# Is spin–orbit coupling the whole of the 0⁺–1 splitting in π²?

**The result under inspection.** I work inside the six states of a $\pi^2$ configuration: $^3\Sigma^-$ at energy 0, $^1\Delta$, and $^1\Sigma^+$ at $\Delta>0$. Molecular rotation is left out. The spin–orbit operator is $a\,(l_{1z}s_{1z}+l_{2z}s_{2z})$, with $l_z$, $s_z$ in units of $\hbar$ and $a>0$. With $\pi_\pm$ for $l_z=\pm1$ and bars for spin down, the two $0^+$ states are

$$|T_0\rangle=\tfrac{1}{\sqrt2}\big(|\pi_+\bar\pi_-|+|\bar\pi_+\pi_-|\big),\qquad |S\rangle=\tfrac{1}{\sqrt2}\big(|\pi_+\bar\pi_-|-|\bar\pi_+\pi_-|\big),$$

the first from $^3\Sigma^-$, the second from $^1\Sigma^+$. The two determinants have spin–orbit energies $+a$ and $-a$, so $\langle T_0|H_{SO}|S\rangle=a$ and both diagonal elements vanish. In the $\Omega=\pm1$ states the two electrons' contributions cancel. Hence $0^+$ lies below $\Omega=1$ by

$$G_0=\sqrt{\Delta^2/4+a^2}-\Delta/2 ,$$

which tends to $a^2/\Delta$ for $a\ll\Delta$. For $a\gg\Delta$ the lower state becomes $|\bar\pi_+\pi_-|$, the closed shell $(\pi_{1/2})^2$.

**The assumption.** I took spin–orbit coupling to be the sole spin-dependent interaction. This enters where $T_0$ and $\Omega=\pm1$ get the same diagonal energy, zero. Symmetry does not require that: $0^+$ and $\Omega=1$ are different representations. The magnetic dipole interaction of the two spins separates them in first order.

**Dropping it.** With $g=2$, $\mathbf r=\mathbf r_2-\mathbf r_1$ and $C=\mu_0\mu_B^2/\pi$,

$$H_{SS}=C\sum_{ij}T_{ij}\,s_{1i}s_{2j},\qquad T_{ij}=\frac{r^2\delta_{ij}-3r_ir_j}{r^5}.$$

The contact part of the spin–spin interaction is a scalar in spin; I absorb it in the term energies. Because $T_{ij}$ is symmetric and traceless, $H_{SS}=\frac C2\sum_{ij}T_{ij}S_iS_j$ with $\mathbf S=\mathbf s_1+\mathbf s_2$. It therefore gives zero on singlets and leaves the off-diagonal element $a$ alone. Averaging over the axially symmetric $^3\Sigma^-$ density gives

$$H_{SS}\to\frac{C\,T}{4}\,(3S_z^2-\mathbf S^2),\qquad T=\left\langle\frac{r^2-3z^2}{r^5}\right\rangle .$$

Define $\delta=\tfrac34CT$. Then $\Omega=\pm1$ moves by $+\delta/3$ and $T_0$ by $-2\delta/3$.

The lower $0^+$ state contains $T_0$ with weight

$$w=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+4a^2}}\right),$$

so its first-order shift is $-2w\delta/3$. The corrected splitting is

$$\boxed{G=G_0+\frac{1+2w}{3}\,\delta+O(\delta^2)}$$

The correction is $\delta$ for $a\ll\Delta$ and falls to $2\delta/3$ for $a\gg\Delta$, where half of the $0^+$ state is singlet.

**Getting $\delta$.** I model the orbitals as $\pi_\pm\propto(x\pm iy)\,e^{-br^2}$ on the heavy atom. The triplet's spatial function is then proportional to

$$(x_1y_2-y_1x_2)\,e^{-b(r_1^2+r_2^2)} .$$

With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, the prefactor equals $Xy-Yx$ and the squared exponential is $e^{-4bR^2-br^2}$. Integrating over $\mathbf R$ leaves a relative density proportional to $(x^2+y^2)e^{-br^2}$. Its angular and radial averages give

$$T=\frac25\cdot\frac{\int_0^\infty r\,e^{-br^2}dr}{\int_0^\infty r^4e^{-br^2}dr}=\frac{8\,b^{3/2}}{15\sqrt\pi}.$$

The orbital's root-mean-square radius $\rho$ obeys $\rho^2=5/(4b)$, hence

$$T=\frac{1}{3\rho^3}\sqrt{\frac5\pi},\qquad \delta=\frac{\mu_0\mu_B^2}{4\pi\rho^3}\sqrt{\frac5\pi}>0 .$$

The correction adds to the spin–orbit splitting.

**Size for NH-like and PH-like models.** I assume all of $a$, $\Delta$ and $\rho$ below, so the results belong to two model hydrides and are not values for the real radicals. Energies are divided by $hc$.

| Quantity | NH-like model | PH-like model |
|---|---:|---:|
| assumed $a$ / cm⁻¹ | 70 | 230 |
| assumed $\Delta$ / cm⁻¹ | 21000 | 14000 |
| assumed $\rho$ / Å | 0.75 | 1.3 |
| $G_0$ / cm⁻¹ | 0.233 | 3.78 |
| correction $(1+2w)\delta/3$ / cm⁻¹ | 1.29 | 0.249 |
| corrected $G$ / cm⁻¹ | 1.53 | 4.03 |
| correction divided by $G_0$ | 5.55 | 0.0658 |

In the NH-like model the dropped term is larger than the term I had kept. In the PH-like model it is less than a tenth of it.

The $0^+$–1 splitting, with its spin–orbit part and its spin–spin correction, is plotted against $a$, with $\Delta$ and $\rho$ held at the NH-like values of 21000 cm⁻¹ and 0.75 Å. The correction stays almost flat while $G_0$ climbs as $a^2$, and the two cross near $a=$ 165 cm⁻¹. Below the crossing the corrected $G$ levels off at the spin–spin value instead of going to zero with $a$.

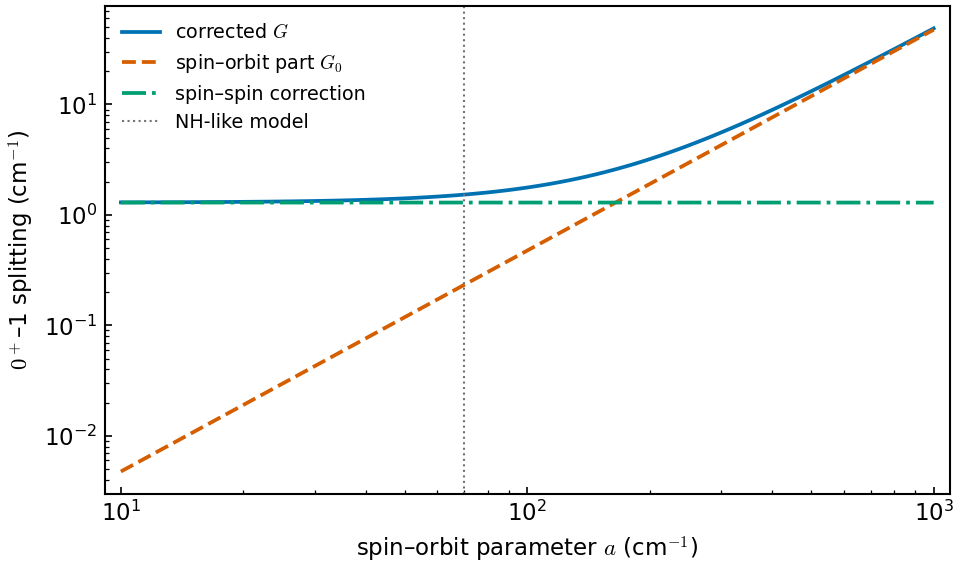

To leading order in $a/\Delta$, the last row is $\delta\Delta/a^2$, proportional to $\Delta/(\rho^3a^2)$. From the NH-like to the PH-like model, it falls by a factor 10.8 through $a^2$, by 5.21 through $\rho^3$, and by 1.50 through $\Delta$.

So I keep the two-state mixing, but I read $G_0$ as the spin–orbit part of the splitting. Taking $a=\sqrt{G\Delta}$ from the full splitting would give 179 cm⁻¹ in the NH-like model, against the 70 cm⁻¹ I put in.